\section*{Rocking-curve broadening by wafer curvature}

A parallel X-ray beam of width $s$ in the diffraction plane, incident at glancing angle $\alpha$ on a wafer of curvature radius $R$, illuminates lattice planes whose orientation changes across the footprint by
\begin{equation}
\Delta(\alpha)=\frac{s}{R\sin\alpha}
\label{eq:general}
\end{equation}
to first order in $s/R$. This page derives the turn from a model with two rays and two reflecting sites, solves for its rocking curve, and then fills in the rest of the beam to obtain the line width.

\subsection*{Premises and geometry}

\begin{itemize}
\item In the diffraction plane the wafer surface is a convex circular arc of radius $R$ that intercepts the whole beam.
\item The diffracting layer is a thin sheet on this arc. Its planes are parallel to the local surface and have the same spacing $d$ everywhere.
\item The beam is parallel and has a single wavelength $\lambda$. Refraction is left out, so the Bragg angle $\theta$ obeys $\lambda=2d\sin\theta$.
\item Each illuminated site reflects like a flat crystal at its own glancing angle. The intensities of the sites add, and the detector collects all of them.
\item The wafer is rocked about the axis normal to the diffraction plane through the point where the central ray lands.
\end{itemize}

Put the origin at that point, with the first axis along the surface and the second along the outward normal. A site whose normal is turned by $\varphi$ has position and normal
\begin{equation}
\mathbf P=R\,(\sin\varphi,\ \cos\varphi-1),\qquad
\mathbf n=(\sin\varphi,\ \cos\varphi).
\end{equation}
The beam travels along $\mathbf k=(\cos\alpha,-\sin\alpha)$, with $0<\alpha<\pi/2$, and $\mathbf e=(\sin\alpha,\cos\alpha)$ points across it. The local glancing angle $\beta$ follows from $\sin\beta=-\mathbf k\cdot\mathbf n=\sin(\alpha-\varphi)$, so $\beta=\alpha-\varphi$. The ray that reaches the site has the offset $u=\mathbf P\cdot\mathbf e=R[\cos(\alpha-\varphi)-\cos\alpha]$ from the central ray. Hence
\begin{equation}
\cos\beta=\cos\alpha+\frac{u}{R}.
\label{eq:ray}
\end{equation}
Rocking changes $\alpha$ and leaves the offset $u$ of each ray fixed.

\subsection*{The two-ray model}

A difference of orientation needs two sites, so keep the two edge rays, $u=\pm s/2$, with equal intensities. Both meet the arc when $s/2<R(1-\cos\alpha)$. By Eq.~\eqref{eq:ray} their glancing angles are $\beta_\pm=\arccos(\cos\alpha\pm s/2R)$, and the planes at the two sites differ in orientation by
\begin{equation}
\Phi(\alpha)=\beta_--\beta_+
=\arccos\Big(\cos\alpha-\frac{s}{2R}\Big)-\arccos\Big(\cos\alpha+\frac{s}{2R}\Big).
\label{eq:turn}
\end{equation}
Writing $\cos\beta_+-\cos\beta_-=s/R$ as a product of sines gives
\begin{equation}
2\sin\frac{\Phi}{2}=\frac{s}{R\sin\bar\beta},\qquad
\bar\beta=\frac{\beta_++\beta_-}{2}.
\label{eq:chord}
\end{equation}
No expansion has been made. The chord joining the sites meets the beam at the angle $\bar\beta$, so its length is $s/\sin\bar\beta$, and it subtends the angle $\Phi$ at the centre of curvature. Equation~\eqref{eq:chord} is Eq.~\eqref{eq:general} with the chord in place of the arc and $\bar\beta$ in place of $\alpha$.

To find the difference between them, expand Eq.~\eqref{eq:turn}, which is odd in $s/R$. The first and third derivatives of $\arccos(\cos\alpha-q)$ at $q=0$ are $1/\sin\alpha$ and $(1+2\cos^2\alpha)/\sin^5\alpha$. Therefore
\begin{equation}
\Phi=\Delta\left[1+\frac{1+2\cos^2\alpha}{24\sin^2\alpha}\,\Delta^2+O(\Delta^4)\right].
\label{eq:series}
\end{equation}
The leading term is Eq.~\eqref{eq:general}, and the correction is small when $\Delta\ll\sin\alpha$.

\subsection*{Rocking curve of the two rays}

A ray meets the Bragg condition when its own $\beta$ equals $\theta$. Equation~\eqref{eq:ray} places the two peaks at
\begin{equation}
\alpha_\pm=\arccos\Big(\cos\theta\mp\frac{s}{2R}\Big),\qquad
\alpha_+-\alpha_-=\Phi(\theta).
\label{eq:peaks}
\end{equation}
The splitting on the rocking axis thus equals the turn of the planes at $\alpha=\theta$.

From here on write $\Delta=\Delta(\theta)$ and $x=\alpha-\theta$, and work to first order in $x$ and $u/R$. Equation~\eqref{eq:ray} becomes
\begin{equation}
\beta-\theta=x-\frac{u}{R\sin\theta}.
\label{eq:linear}
\end{equation}
Take the flat-crystal profile to be a Gaussian of unit area,
\begin{equation}
g(x)=\frac{e^{-x^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma},
\end{equation}
with full width at half maximum (FWHM) $w=\sqrt{8\ln2}\,\sigma$. The rocking curve and its variance are then
\begin{equation}
I_2(x)=\frac12\Big[g\Big(x-\frac\Delta2\Big)+g\Big(x+\frac\Delta2\Big)\Big],\qquad
V_2=\sigma^2+\frac{\Delta^2}{4}.
\end{equation}
Since $I_2''(0)=g(\Delta/2)\,(\Delta^2/4-\sigma^2)/\sigma^4$, this curve has a central dip when $\Delta>2\sigma$.

\subsection*{Comparison with the full beam}

Now space $N\ge2$ equal rays evenly from edge to edge. By Eq.~\eqref{eq:linear} their peaks lie at $x_j=\Delta\,[j/(N-1)-1/2]$, with $j=0,\dots,N-1$. The variance of the summed curve is $\sigma^2$ plus the mean of $x_j^2$:
\begin{equation}
V_N=\sigma^2+\frac{N+1}{N-1}\,\frac{\Delta^2}{12}
\quad\longrightarrow\quad
V=\sigma^2+\frac{\Delta^2}{12}\qquad(N\to\infty).
\label{eq:variance}
\end{equation}
The peak positions span $\Delta$ for every $N$. The two-ray model therefore has the same angular span as a uniform beam, but three times its curvature variance, because all the weight sits at the edges.

For the uniform beam the sum becomes the convolution of $g$ with a rectangle of width $\Delta$:
\begin{equation}
I(x)=\frac1\Delta\int_{-\Delta/2}^{\Delta/2}g(x-t)\,dt
=\frac{1}{2\Delta}\left[\mathrm{erf}\,\frac{x+\Delta/2}{\sqrt2\,\sigma}-\mathrm{erf}\,\frac{x-\Delta/2}{\sqrt2\,\sigma}\right].
\label{eq:profile}
\end{equation}
Its area remains one, and its height relative to the flat crystal is
\begin{equation}
H=\frac{I(0)}{g(0)}=\frac{\sqrt{2\pi}\,\sigma}{\Delta}\,\mathrm{erf}\,\frac{\Delta}{2\sqrt2\,\sigma}.
\end{equation}
Its FWHM $W$ solves $I(W/2)=I(0)/2$. For $\sigma/\Delta\to0$ the profile becomes the rectangle and $W\to\Delta$. For $\Delta\ll\sigma$, expanding the integrand gives $I=g+\Delta^2g''/24+O(\Delta^4)$. Because $\partial g/\partial(\sigma^2)=g''/2$, this is to the same order a Gaussian of variance $V$, so
\begin{equation}
W^2=w^2+\frac{2\ln2}{3}\,\Delta^2+O(\Delta^4).
\label{eq:narrow}
\end{equation}

\subsection*{Numbers for a model of GaN on Si}

Consider a symmetric reflection of a GaN layer on a Si wafer with $R$ = 10 m, measured at $\lambda$ = 0.154 nm. We assume a spacing $d$ = 0.26 nm for this reflection and a flat-crystal width $w$ = 30 arcsec; the results below belong to this model. These values give $\theta$ = 17.23 degrees and $\sigma$ = 12.7 arcsec.

A beam with $s$ = 1 mm has a footprint $s/\sin\theta$ = 3.38 mm, and Eq.~\eqref{eq:general} gives $\Delta$ = 69.648 arcsec. The two edge rays peak at $x$ = -34.833 arcsec and $x$ = 34.814 arcsec, from Eq.~\eqref{eq:peaks}. Their splitting exceeds $\Delta$ by 0.15 parts per million, in agreement with Eq.~\eqref{eq:series}. Here $\Delta>2\sigma$, so the two-ray curve has a central dip.

The intensity, relative to the flat-crystal peak $g(0)$, is plotted against $x$ for $s$ = 1 mm, $R$ = 10 m and $w$ = 30 arcsec, together with the flat-crystal profile. The two edge rays give separate peaks at $x=\pm\Delta/2$. The uniform beam fills the dip between them and gives one broad line of height $H$ = 0.456, which falls to half its maximum almost exactly at those two positions.

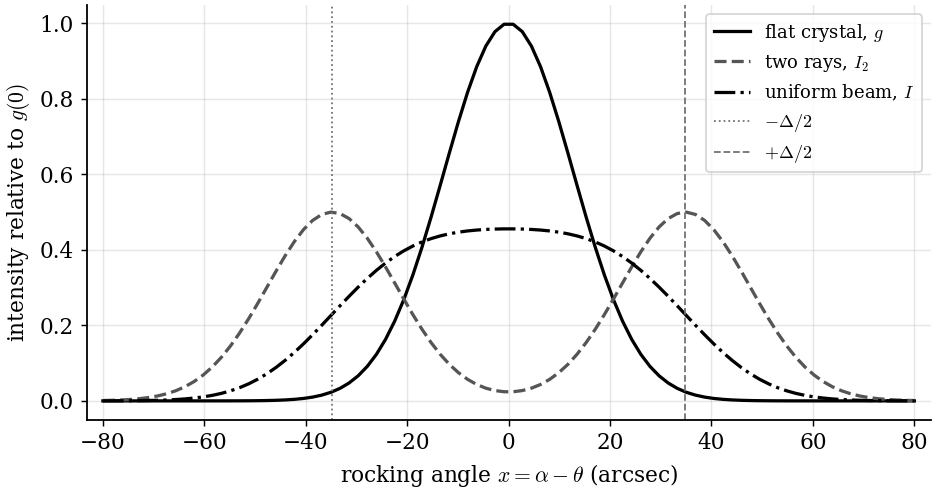

For a uniform beam, Eq.~\eqref{eq:profile} gives:

\begin{center}
\begin{tabular}{ccccc}
\hline
$s$ (mm) & footprint (mm) & $\Delta$ (arcsec) & $W$ (arcsec) & $H$ \\
\hline
0.1 & 0.338 & 7.0 & 30.4 & 0.988 \\
0.5 & 1.69 & 34.8 & 40.2 & 0.760 \\
1 & 3.38 & 69.6 & 69.8 & 0.456 \\
2 & 6.75 & 139.3 & 139.3 & 0.229 \\
\hline
\end{tabular}
\end{center}

In the first row Eq.~\eqref{eq:narrow} gives 30.4 arcsec, matching the full solution. In the last two rows $W$ is within one per cent of $\Delta$, so curvature sets the width. The two contributions to $V$ are equal at $s=\sqrt{12}\,\sigma R\sin\theta$, which is 0.634 mm.

\subsection*{Consequences for a measurement}

Equation~\eqref{eq:variance} makes $V$ linear in $s^2$, with intercept $\sigma^2$. Variances $V_a$ and $V_b$ measured with two uniform beams of widths $s_a<s_b$ therefore give the radius without knowledge of $\sigma$:
\begin{equation}
R=\frac{1}{\sin\theta}\sqrt{\frac{s_b^2-s_a^2}{12\,(V_b-V_a)}}.
\end{equation}
A concave wafer corresponds to $R\to-R$ in Eq.~\eqref{eq:ray}. This exchanges the rays at $u$ and $-u$ and leaves the curve unchanged, so the broadening determines the magnitude of the curvature and leaves its sign open.

If the planes are inclined to the local surface by a fixed angle within the diffraction plane, they still turn with $\mathbf n$. The Bragg condition then fixes $\beta$ at an incidence angle $\alpha_B$ different from $\theta$, and Eqs.~\eqref{eq:peaks} and \eqref{eq:linear} hold with $\alpha_B$ in place of $\theta$. The curvature span is $s/(R\sin\alpha_B)$: the angle that enters is the glancing angle on the surface.